\section*{Strain energy of a coherent cubic layer on a surface of any orientation}

I want the elastic energy stored in a coherent layer as a function of the orientation of its substrate, and the orientations on which that energy is least and greatest. I build the result in six problems and apply it in a seventh to a model SiGe layer on Si(111).

My premises are these. Layer and substrate are cubic crystals with parallel cube axes, and all components refer to those axes. The interface is a plane with unit normal $\mathbf n$; for the $(hkl)$ surface, $\mathbf n=(h,k,l)/\sqrt{h^2+k^2+l^2}$. The layer is laterally infinite, uniform in composition and temperature, free of dislocations and linearly elastic, and its strain does not vary along the plane. The substrate is rigid. The top surface is flat and carries no load, and I set surface and interface stresses to zero.

With $a_{\mathrm s}$ and $a_{\mathrm f}$ the lattice parameters of the substrate and of the unstrained layer, the misfit strain is
\begin{equation}
e=\frac{a_{\mathrm s}-a_{\mathrm f}}{a_{\mathrm f}} ,
\label{eq:misfit}
\end{equation}
and I take $e\neq0$. Strain is measured from the unstrained layer and tension is positive, so a layer with the larger lattice parameter has $e<0$. The $\varepsilon_{ij}$ are tensor components, equal to half the engineering shears for $i\neq j$. I write every sum out; a repeated index is not summed.

\subsection*{Problem 1. The energy of a strained cubic crystal}

Split the elastic energy density of a cubic crystal into a part due to the change of volume and two parts due to shear. Find the conditions for stability, and the stress and energy of a pure dilatation.

\paragraph{Solution.}
In terms of the stiffness constants $C_{11}$, $C_{12}$ and $C_{44}$, the energy density is
\begin{equation}
w=\frac{C_{11}}{2}\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+2C_{44}\sum_{i<j}\varepsilon_{ij}^2 .
\label{eq:w}
\end{equation}
I define three combinations of the constants,
\begin{equation}
K=C_{11}+2C_{12},\qquad C'=\frac{C_{11}-C_{12}}{2},\qquad H=C_{11}-C_{12}-2C_{44}=2(C'-C_{44}),
\label{eq:KH}
\end{equation}
and two non-negative measures of shear,
\begin{equation}
D=\sum_i\Bigl(\varepsilon_{ii}-\tfrac13\operatorname{tr}\varepsilon\Bigr)^2,\qquad N=\sum_{i\neq j}\varepsilon_{ij}^2 .
\end{equation}
The first two terms of \eqref{eq:w} equal $C'\sum_i\varepsilon_{ii}^2+\tfrac12C_{12}(\operatorname{tr}\varepsilon)^2$. Since $\sum_i\varepsilon_{ii}^2=D+\tfrac13(\operatorname{tr}\varepsilon)^2$, I obtain
\begin{equation}
w=\frac K6(\operatorname{tr}\varepsilon)^2+C'D+C_{44}N .
\label{eq:split}
\end{equation}
The trace, $D$ and $N$ can be varied independently, and they vanish together at zero strain and at no other. The energy is therefore positive for every nonzero strain precisely when
\begin{equation}
K>0,\qquad C'>0,\qquad C_{44}>0 ,
\label{eq:stable}
\end{equation}
which I assume from here on. The sum $D+N$ is the squared norm of the traceless part of the strain and does not change under rotation. Hence $H=0$ describes an isotropic solid, and $H$ measures the anisotropy.

Differentiating \eqref{eq:w} gives Hooke's law,
\begin{equation}
\sigma_{ij}=C_{12}\,\delta_{ij}\operatorname{tr}\varepsilon+2C_{44}\,\varepsilon_{ij}+H\,\delta_{ij}\,\varepsilon_{ii} .
\label{eq:hooke}
\end{equation}
For the dilatation $\varepsilon_{ij}=e\,\delta_{ij}$ it gives $\sigma_{ij}=Ke\,\delta_{ij}$, so $K$ is three times the bulk modulus. The energy density of this dilatation is $\tfrac32Ke^2$.

\subsection*{Problem 2. The strain that coherence leaves free}

Write down the most general strain of a coherent layer. Show that the unloaded surface selects the strain of least energy, and express that energy through a symmetric matrix.

\paragraph{Solution.}
Coherence means that every length in the interface plane matches the substrate. For any two vectors $\mathbf t$ and $\mathbf t'$ in that plane, $\mathbf t\cdot\varepsilon\,\mathbf t'=e\,\mathbf t\cdot\mathbf t'$. This fixes three of the six components of the strain. I collect the other three in a vector $\mathbf v$:
\begin{equation}
\varepsilon_{ij}=e\,\delta_{ij}+\tfrac12\,(v_in_j+n_iv_j).
\label{eq:ansatz}
\end{equation}
The second term has no components within the plane. It makes the normal strain $\varepsilon_{nn}=e+\mathbf v\cdot\mathbf n$ and the engineering shear between $\mathbf n$ and a unit tangent $\mathbf t$ equal to $\mathbf v\cdot\mathbf t$. Every coherent strain thus has the form \eqref{eq:ansatz}.

I insert \eqref{eq:ansatz} in \eqref{eq:hooke} and form the traction on a plane parallel to the surface:
\begin{equation}
\sum_j\sigma_{ij}n_j=Ke\,n_i+(C_{12}+C_{44})(\mathbf v\cdot\mathbf n)\,n_i+(C_{44}+Hn_i^2)\,v_i .
\end{equation}
In vector form this is $\sigma\mathbf n=Ke\,\mathbf n+\Gamma\mathbf v$, with the symmetric matrix
\begin{equation}
\Gamma_{ij}=d_i\,\delta_{ij}+b\,n_in_j,\qquad d_i=C_{44}+Hn_i^2,\qquad b=C_{12}+C_{44}.
\label{eq:Gamma}
\end{equation}
The energy density $\tfrac12\sum_{ij}\sigma_{ij}\varepsilon_{ij}$ consists of the energy of the dilatation, a cross term and the energy of the second term of \eqref{eq:ansatz}:
\begin{equation}
w(\mathbf v)=\tfrac32Ke^2+Ke\,\mathbf v\cdot\mathbf n+\tfrac12\,\mathbf v\cdot\Gamma\mathbf v .
\label{eq:wv}
\end{equation}
The last term is the energy of a strain that is nonzero for any $\mathbf v\neq0$. By \eqref{eq:stable}, $\Gamma$ is therefore positive definite, and $w(\mathbf v)$ has a single minimum.

Mechanical equilibrium makes $\sigma\mathbf n$ independent of depth, and the unloaded surface makes it zero. The gradient of \eqref{eq:wv} with respect to $\mathbf v$ is this same traction. The equilibrium strain is thus uniform and is the one that minimises $w$:
\begin{equation}
\Gamma\mathbf v=-Ke\,\mathbf n .
\label{eq:equil}
\end{equation}
At the minimum, $\mathbf v\cdot\Gamma\mathbf v=-Ke\,\mathbf v\cdot\mathbf n$. I call the energy density there $W$ and define a modulus $M$ by $W=Me^2$. Then
\begin{equation}
W=Me^2=\frac{Ke^2}{2}\bigl(3-KQ\bigr),\qquad Q=\mathbf n\cdot\Gamma^{-1}\mathbf n ,
\label{eq:WQ}
\end{equation}
and the normal strain is
\begin{equation}
\varepsilon_{nn}=e\,(1-KQ).
\label{eq:enn}
\end{equation}
The first term of \eqref{eq:WQ} is the cost of forcing the layer to the substrate's lattice parameter in all three directions. The second is the energy recovered when the surface is released, and it carries the whole dependence on orientation.

\subsection*{Problem 3. The energy for any orientation}

Solve \eqref{eq:equil} and obtain $W$ in closed form. Find the shear of the layer, and give a form of the result that holds when one of the $d_i$ vanishes.

\paragraph{Solution.}
I first suppose that no $d_i$ is zero. Equation \eqref{eq:equil} reads
\begin{equation}
d_i\,v_i=-\bigl(Ke+b\,\mathbf v\cdot\mathbf n\bigr)\,n_i .
\end{equation}
Multiplying by $n_i/d_i$ and summing over $i$ gives $\mathbf v\cdot\mathbf n=-(Ke+b\,\mathbf v\cdot\mathbf n)\,S$, where
\begin{equation}
S=\sum_{i=1}^3\frac{n_i^2}{C_{44}+Hn_i^2}.
\label{eq:S}
\end{equation}
The determinant of \eqref{eq:Gamma} is $d_1d_2d_3\,(1+bS)$. It is positive, so $1+bS\neq0$ and I may divide by it:
\begin{equation}
v_i=-\frac{Ke}{1+bS}\,\frac{n_i}{d_i},\qquad Q=\frac{S}{1+bS}.
\label{eq:v}
\end{equation}
With \eqref{eq:WQ}, the strain energy density for any orientation is
\begin{equation}
W=\frac{Ke^2}{2}\left[3-\frac{KS}{1+(C_{12}+C_{44})\,S}\right].
\label{eq:main}
\end{equation}

The part of $\mathbf v$ that lies in the plane shears the layer. Its length $\gamma$ follows from $\gamma^2=|\mathbf v|^2-(\mathbf v\cdot\mathbf n)^2$:
\begin{equation}
\gamma=\frac{K|e|}{|1+bS|}\sqrt{T-S^2},\qquad T=\sum_i\frac{n_i^2}{d_i^2}.
\label{eq:shear}
\end{equation}

Each $d_i$ lies between $C_{44}$ and $C_{44}+H$. If $C_{44}+H=C_{11}-C_{12}-C_{44}$ is positive, no $d_i$ vanishes and \eqref{eq:main} can be used as it stands for every $\mathbf n$. That inequality does not follow from \eqref{eq:stable}, so I also clear the denominators. With
\begin{equation}
p=n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2,\qquad q=n_1^2n_2^2n_3^2 ,
\end{equation}
and $\sum_in_i^2=1$, multiplying out gives
\begin{align}
d_1d_2d_3&=C_{44}^3+HC_{44}^2+H^2C_{44}\,p+H^3q,\\
d_1d_2d_3\,S&=C_{44}^2+2HC_{44}\,p+3H^2q .
\end{align}
I use $C_{44}+H+b=C_{11}$, $H+2b=C_{11}+C_{12}$ and $H+3b=K+C_{44}$ to collect terms:
\begin{equation}
Q=\frac{C_{44}^2+2HC_{44}\,p+3H^2q}{C_{11}C_{44}^2+HC_{44}(C_{11}+C_{12})\,p+H^2(K+C_{44})\,q}.
\label{eq:Qpoly}
\end{equation}
The denominator is $\det\Gamma>0$. Both sides are continuous in $\mathbf n$, so \eqref{eq:Qpoly} holds for every orientation of every stable cubic crystal.

\subsection*{Problem 4. The three symmetric surfaces}

Evaluate the energy on $\{001\}$, $\{110\}$ and $\{111\}$. For $(111)$, find the normal strain and the stress as well.

\paragraph{Solution.}
On these surfaces the number $m$ of nonzero components of $\mathbf n$ is one, two or three, and each of them has $n_i^2=1/m$. Then $S=1/(C_{44}+H/m)$ and $T=S^2$, so the shear \eqref{eq:shear} vanishes. Directly from \eqref{eq:Gamma}, $\mathbf n$ is an eigenvector of $\Gamma$ with eigenvalue
\begin{equation}
L_m=C_{12}+2C_{44}+\frac Hm ,
\end{equation}
that is,
\begin{equation}
L_1=C_{11},\qquad L_2=\frac{C_{11}+C_{12}+2C_{44}}{2},\qquad L_3=\frac{K+4C_{44}}{3}.
\end{equation}
Thus $\mathbf v=-(Ke/L_m)\,\mathbf n$ and $Q=1/L_m$. Equation \eqref{eq:WQ} gives
\begin{align}
M_{001}&=\frac{K\,(C_{11}-C_{12})}{C_{11}}=\frac{6KC'}{K+4C'},\label{eq:M001}\\
M_{110}&=\frac K2\,\frac{C_{11}-C_{12}+6C_{44}}{C_{11}+C_{12}+2C_{44}},\label{eq:M110}\\
M_{111}&=\frac{6KC_{44}}{K+4C_{44}},\label{eq:M111}
\end{align}
where the second form of $M_{001}$ uses $K+4C'=3C_{11}$. Since $L_3-L_1=-\tfrac23H$,
\begin{equation}
M_{111}-M_{001}=\frac{K^2}{2}\left(\frac1{L_1}-\frac1{L_3}\right)=-\frac{K^2H}{C_{11}\,(K+4C_{44})}.
\label{eq:gap}
\end{equation}
For $H<0$ the eigenvalue $L_m$ grows with $m$, so $M_{001}<M_{110}<M_{111}$.

On $(111)$, equation \eqref{eq:enn} becomes
\begin{equation}
\varepsilon_{nn}=-\frac{2\,(K-2C_{44})}{K+4C_{44}}\,e .
\label{eq:enn111}
\end{equation}
For the stress I write $\mathbf v=\alpha\mathbf n$ with $\alpha=-Ke/L_3$. Hooke's law gives
\begin{equation}
\sigma_{ij}=\bigl[Ke+\alpha\,(C_{12}+H/3)\bigr]\delta_{ij}+2C_{44}\,\alpha\,n_in_j .
\end{equation}
Because $C_{12}+H/3=L_3-2C_{44}$, the bracket equals $-2C_{44}\alpha$, which is $M_{111}e$. Therefore
\begin{equation}
\sigma_{ij}=M_{111}\,e\,(\delta_{ij}-n_in_j).
\label{eq:stress111}
\end{equation}
The stress is the same in every direction of the $(111)$ plane, and $M_{111}$ is the biaxial modulus that relates it to the misfit.

\subsection*{Problem 5. The least and the greatest energy}

Prove that for $H<0$ the energy is least on $\{001\}$ and greatest on $\{111\}$ among all orientations. Treat $H>0$ and $H=0$ too.

\paragraph{Solution.}
Equations \eqref{eq:M001} and \eqref{eq:M111} are one function evaluated at the two shear constants. This leads me to compare the crystal with an isotropic solid that has the same $K$ and a shear modulus $\mu>0$:
\begin{equation}
w_\mu=\frac K6(\operatorname{tr}\varepsilon)^2+\mu\,(D+N).
\end{equation}
This solid has $H=0$, $C_{44}=\mu$ and $C_{12}=(K-2\mu)/3$. For every orientation, $\mathbf n$ is an eigenvector of its matrix $\Gamma$ with eigenvalue $(K+4\mu)/3$. By Problem 2, the single coherent strain that minimises $w_\mu$ is
\begin{equation}
\varepsilon^{(\mu)}_{ij}=e\,\delta_{ij}+\alpha_\mu n_in_j,\qquad \alpha_\mu=-\frac{3Ke}{K+4\mu}\neq0 ,
\end{equation}
and the minimum is
\begin{equation}
w_\mu\bigl(\varepsilon^{(\mu)}\bigr)=\frac{6K\mu}{K+4\mu}\,e^2 .
\end{equation}
It does not depend on $\mathbf n$. It equals $M_{001}e^2$ for $\mu=C'$ and $M_{111}e^2$ for $\mu=C_{44}$. The two shear measures of this strain are
\begin{equation}
N\bigl(\varepsilon^{(\mu)}\bigr)=2\alpha_\mu^2\,p,\qquad D\bigl(\varepsilon^{(\mu)}\bigr)=\alpha_\mu^2\sum_i\bigl(n_i^2-\tfrac13\bigr)^2 .
\label{eq:ND}
\end{equation}
The first vanishes on $\{001\}$ and is positive elsewhere. The second vanishes on $\{111\}$ and is positive elsewhere. Finally, \eqref{eq:split} lets me write the energy of the crystal, for any strain, in two ways:
\begin{equation}
w=w_{C'}-\frac H2\,N=w_{C_{44}}+\frac H2\,D .
\label{eq:compare}
\end{equation}

Now let $H<0$, and let $\varepsilon^*$ be the equilibrium strain of the crystal for a given $\mathbf n$. The first form of \eqref{eq:compare} gives a lower bound:
\begin{equation}
W=w(\varepsilon^*)\ \ge\ w_{C'}(\varepsilon^*)\ \ge\ w_{C'}\bigl(\varepsilon^{(C')}\bigr)=M_{001}e^2 .
\end{equation}
Equality in the second step requires $\varepsilon^*=\varepsilon^{(C')}$, and equality in the first requires $N(\varepsilon^*)=0$. By \eqref{eq:ND} the two together require a $\{001\}$ surface, where Problem 4 shows that the bound is reached.

For the upper bound I use $\varepsilon^{(C_{44})}$ as a trial strain. It is coherent, so its energy in the crystal cannot lie below the minimum $W$. The second form of \eqref{eq:compare} gives
\begin{equation}
W\ \le\ w\bigl(\varepsilon^{(C_{44})}\bigr)=M_{111}e^2+\frac H2\,D\bigl(\varepsilon^{(C_{44})}\bigr)\ \le\ M_{111}e^2 .
\end{equation}
By \eqref{eq:ND} the last inequality is strict off $\{111\}$, and on $\{111\}$ Problem 4 shows that the bound is reached. Altogether,
\begin{equation}
\frac{K\,(C_{11}-C_{12})}{C_{11}}\,e^2\ \le\ W\ \le\ \frac{6KC_{44}}{K+4C_{44}}\,e^2\qquad(H<0),
\label{eq:bounds}
\end{equation}
with the minimum on $\{001\}$ and the maximum on $\{111\}$. The proof uses the stability conditions \eqref{eq:stable} and puts no condition on the signs of the $d_i$.

For $H>0$, equation \eqref{eq:compare} gives $w_{C_{44}}\le w\le w_{C'}$. The same two arguments, with the comparison solids exchanged, put the minimum on $\{111\}$ and the maximum on $\{001\}$. For $H=0$ the two bounds coincide and the energy is the same on every surface.

\subsection*{Problem 6. Surfaces near (111) and (110)}

For $H<0$, find how the energy falls when the surface is tilted from $(111)$ by a small angle $\theta$. Decide what kind of stationary point $(110)$ is.

\paragraph{Solution.}
I put $x_i=n_i^2$, so that $\sum_ix_i=1$ and $S=\sum_if(x_i)$, with
\begin{equation}
f(x)=\frac{x}{C_{44}+Hx},\qquad f'(x)=\frac{C_{44}}{(C_{44}+Hx)^2},\qquad f''(x)=-\frac{2HC_{44}}{(C_{44}+Hx)^3}.
\end{equation}
On $(111)$ all three $d_i$ equal $d=C_{44}+H/3=(C_{44}+2C')/3$. On $(110)$ they are $C'$, $C'$ and $C_{44}$. All these are positive, so $S$ is smooth near both surfaces. From \eqref{eq:main},
\begin{equation}
\frac{\mathrm dM}{\mathrm dS}=-\frac{K^2}{2\,(1+bS)^2}<0 ,
\label{eq:dMdS}
\end{equation}
so the energy falls where $S$ rises.

A tilt from $(111)$ towards a unit tangent $\mathbf t$ gives $n_i=\cos\theta/\sqrt3+t_i\sin\theta$, with $\theta$ in radians. The changes of the $x_i$ are $\Delta x_i=2\theta\,t_i/\sqrt3+O(\theta^2)$. They sum to zero at every order, so the term in $f'$ drops out of the expansion of $S$. With $\sum_i(\Delta x_i)^2=\tfrac43\theta^2+O(\theta^3)$, the term in $f''$ is
\begin{equation}
\Delta S=\tfrac12f''(\tfrac13)\sum_i(\Delta x_i)^2=-\frac{4HC_{44}}{3d^3}\,\theta^2+O(\theta^3).
\end{equation}
On $(111)$, $1+bS=L_3/d$, and \eqref{eq:dMdS} gives
\begin{equation}
M=M_{111}+\kappa\,\theta^2+O(\theta^3),\qquad \kappa=\frac{18K^2HC_{44}}{(3C_{44}+H)(K+4C_{44})^2}.
\label{eq:tilt}
\end{equation}
The coefficient $\kappa$ has the sign of $H$ and does not depend on the direction of the tilt.

The orientation $(110)$ is stationary because $S$ is unchanged by the two mirror operations $n_1\leftrightarrow n_2$ and $n_3\to-n_3$. I leave it along two paths. Towards $(100)$ I set $(x_1,x_2,x_3)=(\tfrac12+\delta,\tfrac12-\delta,0)$ and find, to leading order,
\begin{equation}
\Delta S=f''(\tfrac12)\,\delta^2=-\frac{2HC_{44}}{C'^3}\,\delta^2>0 .
\end{equation}
Towards $(111)$ I set $x_1=x_2=(1-\delta)/2$ and $x_3=\delta>0$ and find, to leading order,
\begin{equation}
\Delta S=\bigl[f'(0)-f'(\tfrac12)\bigr]\delta=\left(\frac1{C_{44}}-\frac{C_{44}}{C'^2}\right)\delta<0 ,
\end{equation}
since $H<0$ means $C'<C_{44}$. The energy falls along the first path and rises along the second, so $(110)$ is a saddle point.

\subsection*{Problem 7. Si$_{0.8}$Ge$_{0.2}$ on Si(111)}

A coherent SiGe layer with germanium fraction $x_{\mathrm{Ge}}=$ 0.2 and thickness $h_{\mathrm f}=$ 20 nm lies on Si(111). Model it with two assumptions. First, its lattice parameter is $a_{\mathrm f}=a_{\mathrm s}(1+\beta x_{\mathrm{Ge}})$, with an assumed coefficient $\beta=$ 0.04. Second, its stiffness constants are assumed equal to those of silicon, for which the compiled values (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Find the energy, stress and normal strain of this model layer. Compare with other orientations, and find the effect of a miscut of 4 degrees.

\paragraph{Solution.}
All the results below belong to the model layer, and I take its coherence as given. The misfit \eqref{eq:misfit} is
\begin{equation}
e=-\frac{\beta x_{\mathrm{Ge}}}{1+\beta x_{\mathrm{Ge}}},
\end{equation}
which is −0.794\,\%, a compression. The combinations of the constants are $K=$ 293.52 GPa, $C'=$ 50.85 GPa, $b=$ 143.45 GPa and $H=$ -57.32 GPa. The stability conditions \eqref{eq:stable} hold and $H$ is negative. Also $C_{44}+H=$ 22.19 GPa is positive, so I can use \eqref{eq:main} on every surface.

On $(111)$, $1/S=C_{44}+H/3=$ 60.40 GPa and $1/Q=L_3=$ 203.9 GPa. Equation \eqref{eq:main}, or equally \eqref{eq:M111}, gives $M_{111}=$ 229.0 GPa. The energy density is $W=$ 14.4 MJ/m$^3$, and the energy per unit area of interface is $Wh_{\mathrm f}=$ 0.288 J/m$^2$.

By \eqref{eq:stress111} the stress in the plane is −1.82 GPa. By \eqref{eq:enn111} the normal strain is $\varepsilon_{nn}=$ 0.349\,\%, an expansion. To first order in the strain, the spacing of the $(111)$ planes in the layer exceeds that in the substrate by the fraction $\varepsilon_{nn}-e=$ 1.14\,\%.

For the same layer on other surfaces I evaluate \eqref{eq:S}, \eqref{eq:main}, \eqref{eq:enn} and \eqref{eq:shear}:

\begin{center}
\begin{tabular}{cccccc}
\hline
Surface & $C_{44}S$ & $M$ (GPa) & $W$ (MJ/m$^3$) & $\varepsilon_{nn}/e$ & $\gamma/|e|$\\
\hline
$(001)$ & 3.583 & 180.2 & 11.35 & -0.772 & 0\\
$(113)$ & 2.189 & 200.7 & 12.64 & -0.633 & 0.393\\
$(112)$ & 1.662 & 215.1 & 13.55 & -0.535 & 0.343\\
$(110)$ & 1.564 & 218.6 & 13.77 & -0.511 & 0\\
$(111)$ & 1.316 & 229.0 & 14.42 & -0.440 & 0\\
\hline
\end{tabular}
\end{center}

The energy rises as $S$ falls, in agreement with \eqref{eq:dMdS}. Eliminating $Q$ between \eqref{eq:WQ} and \eqref{eq:enn} gives $M=\tfrac12K\,(2+\varepsilon_{nn}/e)$, so the compressed layer stores the most energy on the surface where it expands least along the normal.

How does the energy vary between the surfaces of the table? I plot $M$ from \eqref{eq:main}, with the stiffness constants of silicon, as the normal turns by an angle $\phi$ from $[001]$ towards $[110]$, passing through all five surfaces, and from $[001]$ towards $[100]$, passing through $(101)$ halfway. The modulus is least on $\{001\}$, at 180.2 GPa, and greatest on $(111)$, at 229.0 GPa, while the $\{110\}$ value of 218.6 GPa is a local minimum at the end of the first path and the maximum of the second, as befits the saddle point of Problem 6.

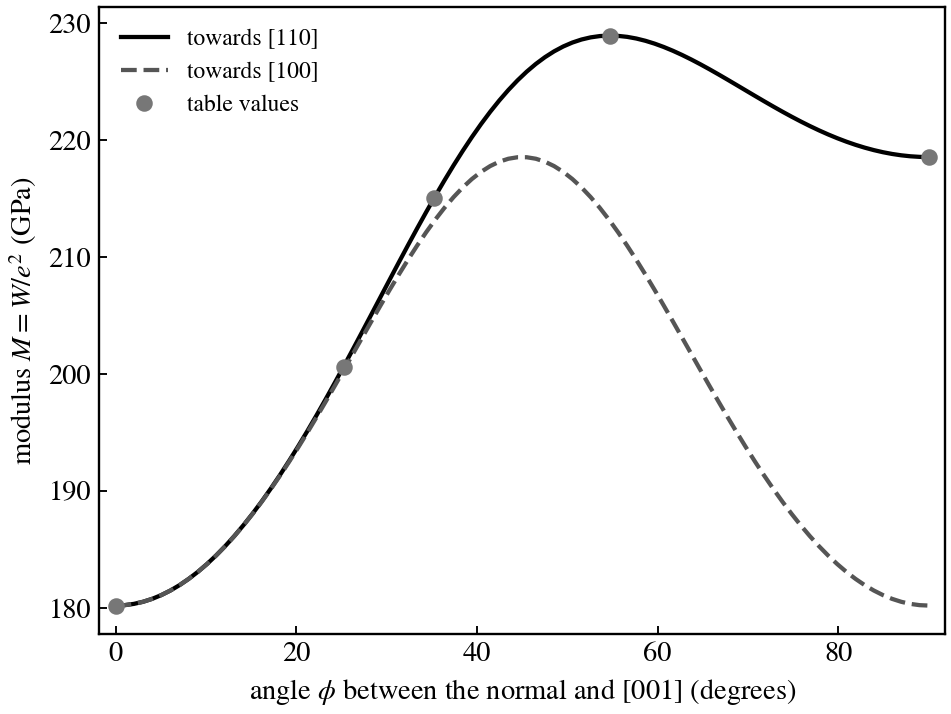

For the miscut, \eqref{eq:tilt} has $\kappa=$ −104 GPa. At 4 degrees the quadratic term lowers the energy by 0.222\,\%. The full expression \eqref{eq:main}, for the same tilt towards $[1\bar10]$, lowers it by 0.221\,\%.

The comparison between orientations does not depend on the assumed $\beta$, because $e^2$ cancels from any ratio of energies. It is also unchanged if all three stiffness constants are multiplied by a common factor: $S$ is divided by that factor, so \eqref{eq:main} is multiplied by it on every surface. By \eqref{eq:bounds}, no orientation stores more energy in this model layer than $\{111\}$ and none stores less than $\{001\}$. The ratio of the two is $M_{111}/M_{001}=$ 1.27. By \eqref{eq:gap}, the layer on Si(111) holds 3.07 MJ/m$^3$ more than the same layer on Si(001), which for its thickness of 20 nm is 0.0614 J/m$^2$.